\section*{Stored charge in a quasi-saturated collector: the high-injection assumption}

An npn transistor whose lightly doped collector has width $W$ and ionised donor density $N_D$ carries an electron current of density $J>0$ from the base edge, $x=0$, to the $n^+$ layer, $x=W$. Let $V$ be the rise in electrostatic potential from $x=0$ to $x=W$. For $0<V<JW/(q\mu_n N_D)$, the two-region model gives an injected region of width $w$ and a stored hole charge per area $Q_0$:
\begin{equation}
w=W-\frac{q\mu_n N_D V}{J},\qquad Q_0=\frac{Jw^2}{4D_n}.
\end{equation}
This page drops the assumption that the donors can be ignored inside the injected region.

\subsection*{Where the assumption enters}

The premises that stay are steady state, quasi-neutrality, constant mobility, no recombination and no hole current into the $n^+$ layer. The carriers are non-degenerate, so $D_n=\mu_n V_T$ with $V_T=k_BT/q$.

The hole current is then zero throughout the collector, and the field is
\begin{equation}
E=\frac{V_T}{p}\frac{dp}{dx}.
\end{equation}
Electrons moving towards $+x$ carry a conventional current $-J$. With neutrality, $n=p+N_D$, their drift and diffusion add up to
\begin{equation}
-J=q\mu_n nE+qD_n\frac{dn}{dx}=qD_n\left(2+\frac{N_D}{p}\right)\frac{dp}{dx}.
\end{equation}
The two-region model simplifies the bracket. For $x<w$ it sets $n=p$, which leaves the 2. For $x>w$ it sets $p=0$ and $n=N_D$, which leaves an ohmic layer of width $W-w$. Assigning all of $V$ to that layer gives $w$. The injected profile is a straight line ending at zero,
\begin{equation}
p(x)=\frac{J(w-x)}{2qD_n},
\end{equation}
and the area under it, times $q$, is $Q_0$.

\subsection*{Keeping the donors}

Now keep the full bracket for $0\le x\le W$, and write $p_0=p(0)$ and $p_W=p(W)$. Integrating the current equation gives
\begin{equation}
\frac{JW}{qD_n}=2(p_0-p_W)+N_D\ln\frac{p_0}{p_W}.
\end{equation}
Integrating $-E$ gives $V=V_T\ln(p_0/p_W)$. The logarithm can therefore be replaced by $V/V_T$:
\begin{equation}
p_0-p_W=\frac{J}{2qD_n}\left(W-\frac{q\mu_nN_DV}{J}\right)=\frac{Jw}{2qD_n}.
\end{equation}
The expression for $w$ survives. It now measures the hole-density difference across the collector instead of marking a sharp edge, and $V$ includes the potential drop in the injected part.

The charge does change. Using $p$ as the integration variable,
\begin{equation}
Q=q\int_0^W p\,dx=\frac{q^2D_n}{J}\int_{p_W}^{p_0}(2p+N_D)\,dp
=\frac{qw}{2}\left(p_0+p_W+N_D\right).
\end{equation}
Since $p_W=p_0e^{-V/V_T}$, this becomes
\begin{equation}
Q=\frac{Jw^2}{4D_n}\left[1+\frac{w_D}{w}+\frac{2}{e^{V/V_T}-1}\right],
\qquad w_D=\frac{2qD_nN_D}{J}.
\end{equation}
The last term comes from the holes left at the $n^+$ layer and vanishes for $V\gg V_T$. The first correction due to the donors is
\begin{equation}
Q_1=\frac{qN_Dw}{2},\qquad \frac{Q_1}{Q_0}=\frac{w_D}{w}.
\end{equation}
Its sign follows from the current equation: the term $N_D/p$ makes the hole profile fall less steeply than the straight line, while $p_0$ is no lower than before. The stored charge must therefore be larger. At $w=w_D$ the correction equals the high-injection charge itself.

\subsection*{Size in a hot collector with reduced mobility}

Take a model collector for a 4H-SiC transistor at 450 K, with $W=$ 10 $\mu$m, $J=$ 300 A/cm$^2$ and $V=$ 0.5 V. The assumed donor density is 5 × 10¹⁵ cm$^{-3}$, and the assumed reduced mobility is 350 cm$^2$/(V\,s). The numbers below belong to this model.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Diffusion coefficient $D_n$ & 13.6 cm$^2$/s \\
Injected width $w$ & 5.33 $\mu$m \\
Donor length $w_D$ & 0.725 $\mu$m \\
High-injection charge $Q_0$ & 1.57 × 10⁻⁶ C/cm$^2$ \\
Donor correction $Q_1$ & 2.13 × 10⁻⁷ C/cm$^2$ \\
Ratio $Q_1/Q_0$ & 13.6 \% \\
Last term in the bracket & 5.03 × 10⁻⁴ \% \\
\hline
\end{tabular}
\end{center}

The donors thus add 13.6 \% to the high-injection charge.

$V$ is varied in the figure, which shows the stored charge relative to $Q_0$ at fixed $T=$ 450 K, $W=$ 10 $\mu$m, $J=$ 300 A/cm$^2$, $N_D=$ 5 × 10¹⁵ cm$^{-3}$ and $\mu_n=$ 350 cm$^2$/(V\,s). At small $V$ the full result lies well above $Q_0+Q_1$, because holes remain at the $n^+$ layer. At larger $V$ the two curves merge and rise together, as the shrinking $w$ makes the donor correction more important.

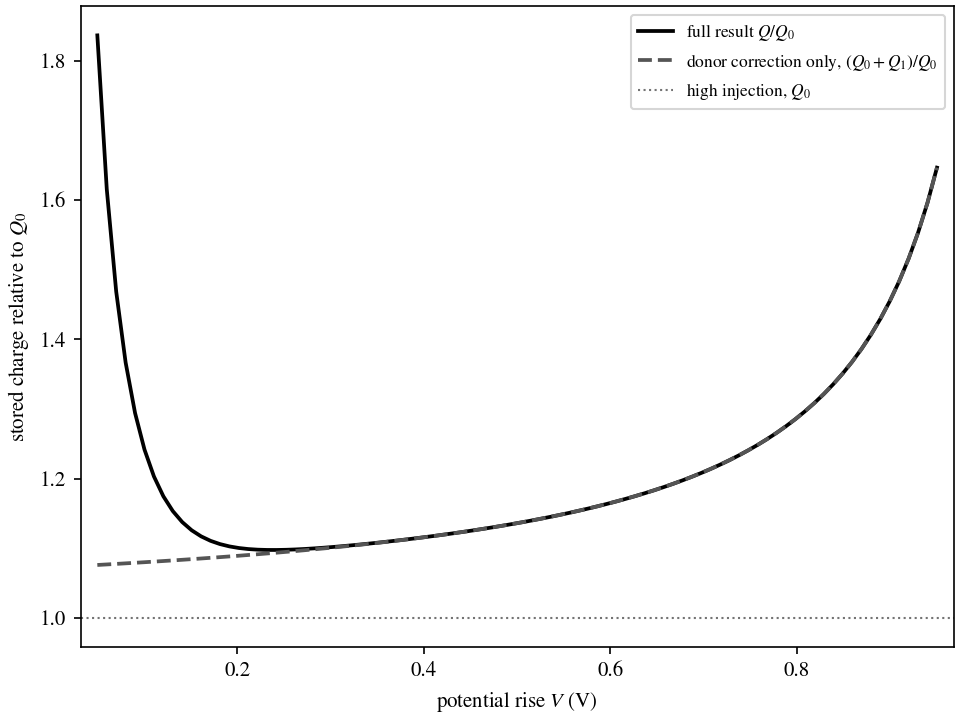

The reduced mobility makes the relative correction $Q_1/Q_0$ smaller. At fixed $J$, $V$, $T$ and $N_D$, lowering $\mu_n$ widens $w$ and shortens $w_D$, so both changes lower $w_D/w$. With an assumed comparison mobility of 500 cm$^2$/(V\,s), the same collector has $w=$ 3.32 $\mu$m and a relative correction of 31.1 \%.

For a charge estimate that keeps the donors when $V\gg V_T$, use
\begin{equation}
Q=\frac{Jw^2}{4D_n}+\frac{qN_Dw}{2}.
\end{equation}